AMPLIFICATION OF RESIST-DEPTH VARIATION INTO PILLAR HEIGHT

1. The question

Metal is plated upward from the floor of a straight-walled resist cavity. Two cavities differ slightly in initial depth and are plated for the same time at the same potential. The quantity sought is the resulting difference in pillar height, per unit difference in depth:

S = (∂h/∂L) at fixed t.

A value |S| > 1 means that the height differs by more than the depth did. This is called amplification here.

2. Symbols and sign conventions

z = height above the cavity floor, positive towards the electrolyte
L = initial cavity depth, from floor to mouth
h(t) = pillar height, with h(0) = 0 and 0 ≤ h ≤ L
C(z,t) = local concentration of the metal ion
c = its bulk concentration
Cₛ, Cₘ = its values at the growing surface and at the mouth
D = diffusion coefficient of the ion
k = first-order rate constant of deposition, a velocity
d = external diffusion length, defined in premise P3
V = volume of deposit per mole of metal deposited
N = moles of metal deposited per unit area and time, counted positive

3. Premises

P1. The cavity has constant cross-section and inert walls. The growing surface is flat. Concentration in the cavity depends on z and t alone.

P2. The liquid in the cavity is at rest, and the ion moves by diffusion with constant D. Migration is left out of the model.

P3. Outside the mouth, transport obeys N = D(c − Cₘ)/d. The length d is constant in time and the same for all cavities compared. It does not depend on L or on the plating of neighbours.

P4. Deposition is first order and irreversible: N = k Cₛ. The potential difference across the metal–liquid interface is constant and common to all cavities, so k is constant and common too.

P5. The limit Vc → 0 is taken at fixed scaled time, as set out in section 4. This is the quasi-steady limit.

P6. V, D and c are the same for all cavities compared, and all are plated for the same time t. No cavity has filled beyond its mouth.

4. Why the profile is linear

Define the total length

A = L + d + D/k. (1)

In the cavity, diffusion gives ∂C/∂t = D ∂²C/∂z². Scale the variables:

ξ = z/A, θ = C/c, τ = VDct/A².

Then ∂C/∂t = c (VDc/A²) ∂θ/∂τ and ∂²C/∂z² = (c/A²) ∂²θ/∂ξ². Substitution and division by Dc/A² give

Vc ∂θ/∂τ = ∂²θ/∂ξ². (2)

As Vc → 0 at fixed τ, the left side vanishes. The profile is then linear in z at each instant.

The starting transient vanishes in the same limit. For a fixed surface position, a deviation from the steady profile is a sum of modes that decay as exp(−μ²Dt/A²) = exp(−μ²τ/(Vc)), with μ² > 0 fixed by the scaled geometry. At any fixed τ > 0 each factor tends to zero.

The motion of the surface needs the same check. The surface rises at speed v = dh/dt = VN through liquid at rest, and it takes up the ions that it sweeps. The balance per unit area is

N = D (∂C/∂z at z = h) + Cₛ v,

hence

N(1 − VCₛ) = D (∂C/∂z at z = h). (3)

Deposition consumes the ion and nothing produces it, so Cₛ ≤ c. Therefore VCₛ → 0 when Vc → 0, and the deposition flux equals the diffusion flux.

5. Three resistances in series

The linear profile spans the length L − h. The same flux N passes through three stages:

outside the mouth: c − Cₘ = N d/D
inside the cavity: Cₘ − Cₛ = N (L − h)/D
at the surface: Cₛ = N/k

Add the three lines. The intermediate concentrations cancel:

c = N [d/D + (L − h)/D + 1/k].

Multiply by D and use (1):

N = Dc/(A − h). (4)

The surface reaction thus acts as an extra diffusion length D/k. The surface concentration follows from Cₛ = N/k:

Cₛ/c = (D/k)/(A − h). (5)

Diffusion control means Cₛ/c → 0. By (5) the ratio rises as the pillar grows, because the diffusion path shortens while D/k stays constant.

6. Height against time

One mole of deposit occupies the volume V, so dh/dt = VN. With (4):

dh/dt = VDc/(A − h). (6)

The denominator is positive, since A − h ≥ d + D/k > 0. Separate the variables:

(A − h) dh = VDc dt.

Integrate from h = 0 at t = 0:

A h − h²/2 = VDc t, (7)

or, written out,

(L + d + D/k) h − h²/2 = VDc t.

Solve the quadratic for h:

h = A ± √(A² − 2VDct).

The initial condition h(0) = 0 selects the minus sign:

h = A − √(A² − 2VDct). (8)

The square root equals A − h, which is positive throughout the filling. Growth accelerates by (6), because the remaining path shortens.

The pillar reaches the mouth when h = L. Equation (7) then gives the filling time

t_fill = L (L/2 + d + D/k)/(VDc). (9)

The results below hold for t ≤ t_fill of each cavity compared.

7. Sensitivity at equal time

Differentiate (7) with respect to L at fixed t. The right side does not contain L. On the left, ∂A/∂L = 1 by (1), because d and D/k do not depend on L. The product rule gives

h + A S − h S = 0.

Since A − h > 0, division is allowed:

S = −h/(A − h) = −h/(L + d + D/k − h). (10)

The sign is negative for h > 0: the deeper cavity holds the shorter pillar.

Check from the explicit height. Differentiating (8) with respect to A at fixed t gives

S = 1 − A/√(A² − 2VDct) = 1 − A/(A − h) = −h/(A − h),

in agreement with (10).

8. Where the amplification comes from

Differentiate the rate law (6) with respect to L at fixed t:

∂S/∂t = −VDc (1 − S)/(A − h)². (11)

The bracket has two parts. The 1 is the direct effect: a deeper cavity has a longer path. The −S is feedback: a pillar that has fallen behind has a lower surface, which lengthens its path further.

At fixed L, h increases steadily with t and can serve as the clock. Divide (11) by (6):

dS/dh = −(1 − S)/(A − h), S = 0 at h = 0. (12)

Put w = 1 − S. Then dw/dh = w/(A − h) with w = 1 at h = 0. Integration gives

ln w = ln[A/(A − h)], so w = A/(A − h). (13)

This returns S = 1 − w = −h/(A − h).

Keeping the direct effect alone means replacing (1 − S) by 1 in (12). The integral is then

S_direct = −∫₀ʰ dy/(A − y) = ln(1 − h/A). (14)

The feedback contribution is the difference S − S_direct. It turns the logarithm (14) into the simple pole (10).

The quantity w has a direct meaning. The recess of the pillar top below the mouth is r = L − h, so

(∂r/∂L) at fixed t = 1 − S = A/(A − h). (15)

The recess varies by the depth variation itself plus the height lag.

9. When |S| exceeds one

By (10), |S| > 1 requires h > A − h, which is

h > A/2. (16)

Values at simple fractions of A:

h/A = 1/4: S = −1/3
h/A = 1/2: S = −1
h/A = 2/3: S = −2
h/A = 3/4: S = −3

The height cannot exceed L before the cavity is full. Condition (16) can therefore be met before filling if and only if L > A/2, which with (1) reads

L > d + D/k. (17)

A cavity deeper than the sum of the external and kinetic lengths enters the amplifying range before it fills. At the mouth, h = L and

S_mouth = −L/(d + D/k). (18)

Two limits at fixed h < L show the role of kinetics:

k → ∞ (diffusion control): S → −h/(L + d − h)
k → 0 (kinetic control): S → 0

At fixed h > 0, |S| falls as D/k rises, because D/k stands in the denominator of (10). If D/k is raised by lowering k alone, the time to reach a given h grows linearly with D/k, by (7).

A tolerance |S| ≤ s, with s > 0, turns into a limit on height. From h ≤ s(A − h):

h ≤ sA/(1 + s). (19)

10. Finite depth differences

Equation (10) is a derivative. Equation (7) also gives the finite difference without linearisation. Let cavities 1 and 2 have depths L₁ and L₂, and write

ΔL = L₂ − L₁, Δh = h₂ − h₁,
Ā = (A₁ + A₂)/2, h̄ = (h₁ + h₂)/2.

Both satisfy (7) with the same right side, so the left sides are equal:

A₂h₂ − A₁h₁ − (h₂² − h₁²)/2 = 0.

Two algebraic identities apply:

A₂h₂ − A₁h₁ = Ā Δh + h̄ ΔL (since A₂ − A₁ = ΔL),
(h₂² − h₁²)/2 = h̄ Δh.

Hence

Δh/ΔL = −h̄/(Ā − h̄). (20)

This has the form of (10), with arithmetic means in place of h and A. It holds for any ΔL ≠ 0 for which both cavities are still filling.

11. The same result read as a delay

Solve (7) for the time to reach a given height:

t = (A h − h²/2)/(VDc).

At fixed h, the extra time needed by a cavity deeper by ΔL is

Δt = h ΔL/(VDc). (21)

This is linear in ΔL without approximation. At equal time, the deeper cavity lags by this delay multiplied by the growth rate (6), to first order in ΔL:

Δh ≈ −[VDc/(A − h)] · [h ΔL/(VDc)] = −h ΔL/(A − h),

which is (10) again. The factors VDc cancel. For a specified height, S depends on lengths alone. A change in c or V alters the plating time and leaves S at that height unchanged.

12. Numerical illustration: a nickel mould near diffusion control

The nominal mould depth is L = 250 µm. Plating stops when the nominal pillar reaches h = 200 µm. Two cavities lie half of ΔL = 5 µm below and above the nominal depth.

The transport, kinetic and deposit parameters belong to a model of nickel plating and are assumed:

d = 50 µm (assumed)
D = 500 µm²/s (assumed)
k = 50 µm/s (assumed)
c = 1000 mol/m³ (assumed)
V = 6.6 cm³/mol (assumed)

The results are those of this model.

Lengths. The kinetic length is D/k = 10 µm, and A = 310 µm.

Control regime. By (5), Cₛ/c rises from 0.0323 at the start to 0.0909 at the end. It stays below one tenth, which is the sense of "near diffusion control" here.

Quasi-steady parameter. Vc = 0.0066; premise P5 replaces it by zero.

Plating time. Equation (7) gives t = 1.27 × 10⁴ s.

Sensitivity. Equation (10) gives

S = −h/(A − h) = −1.82.

The pillar has passed the threshold A/2 = 155 µm, so depth variation is amplified. By (14), the direct path effect contributes −1.04 and feedback contributes −0.782.

How does the sensitivity develop as the pillar rises, and how much of it is due to feedback? The plot shows S from (10) and the direct part from (14) against h up to the mouth, with L = 250 µm, d = 50 µm and D/k = 10 µm held fixed. The full curve passes S = −1 at h = A/2, and its distance from the direct curve, which is the feedback contribution, widens all the way to the mouth.

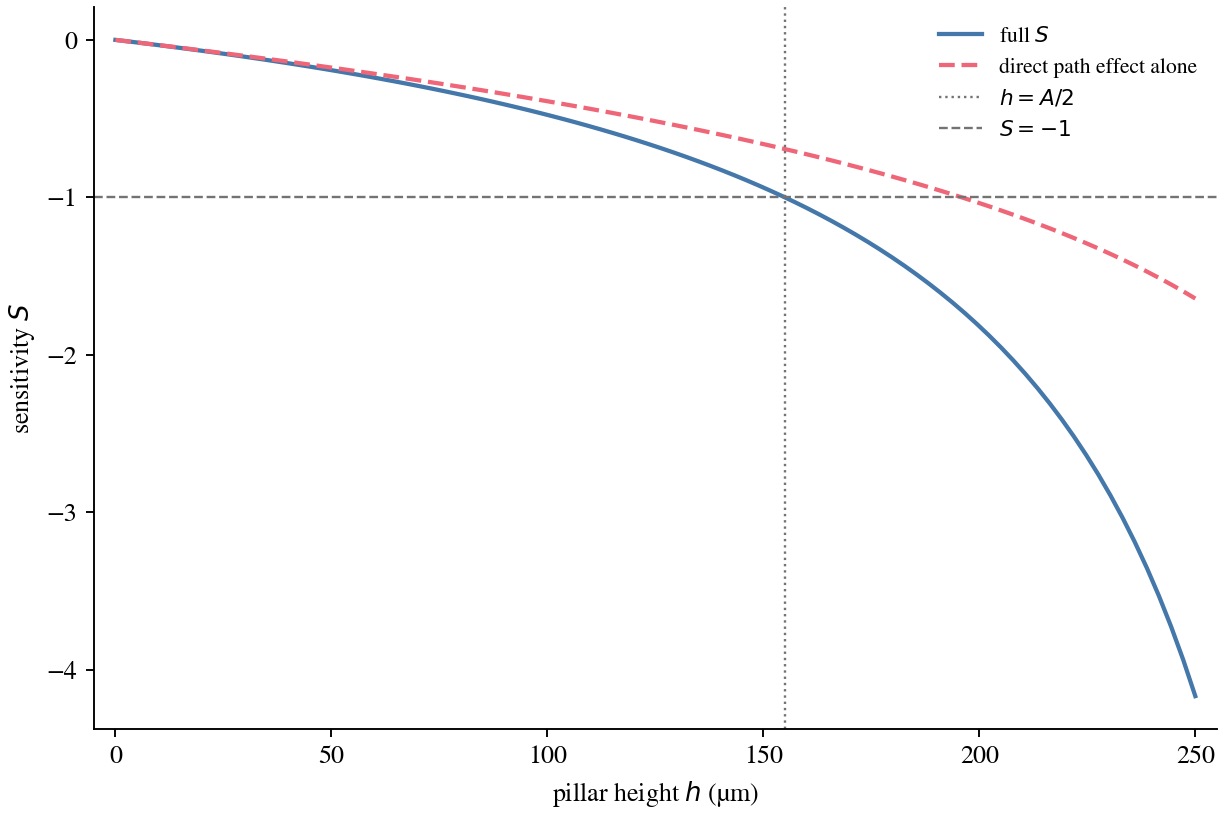

Height difference. The derivative predicts Δh ≈ S ΔL = −9.09 µm. Equation (8), applied to each cavity at the same t, gives:

depth 247.5 µm: height 204.8 µm, recess 42.7 µm
depth 252.5 µm: height 195.6 µm, recess 56.9 µm

The finite difference is Δh = −9.12 µm, and (20) reproduces it. Neither cavity is full, as P6 requires.

Delay. By (21), a cavity deeper by ΔL than another needs 303 s more to reach the height of 200 µm.

Result: in this model, a depth difference of 5 µm between the two moulds becomes a pillar-height difference of 9.12 µm, with the shorter pillar in the deeper mould.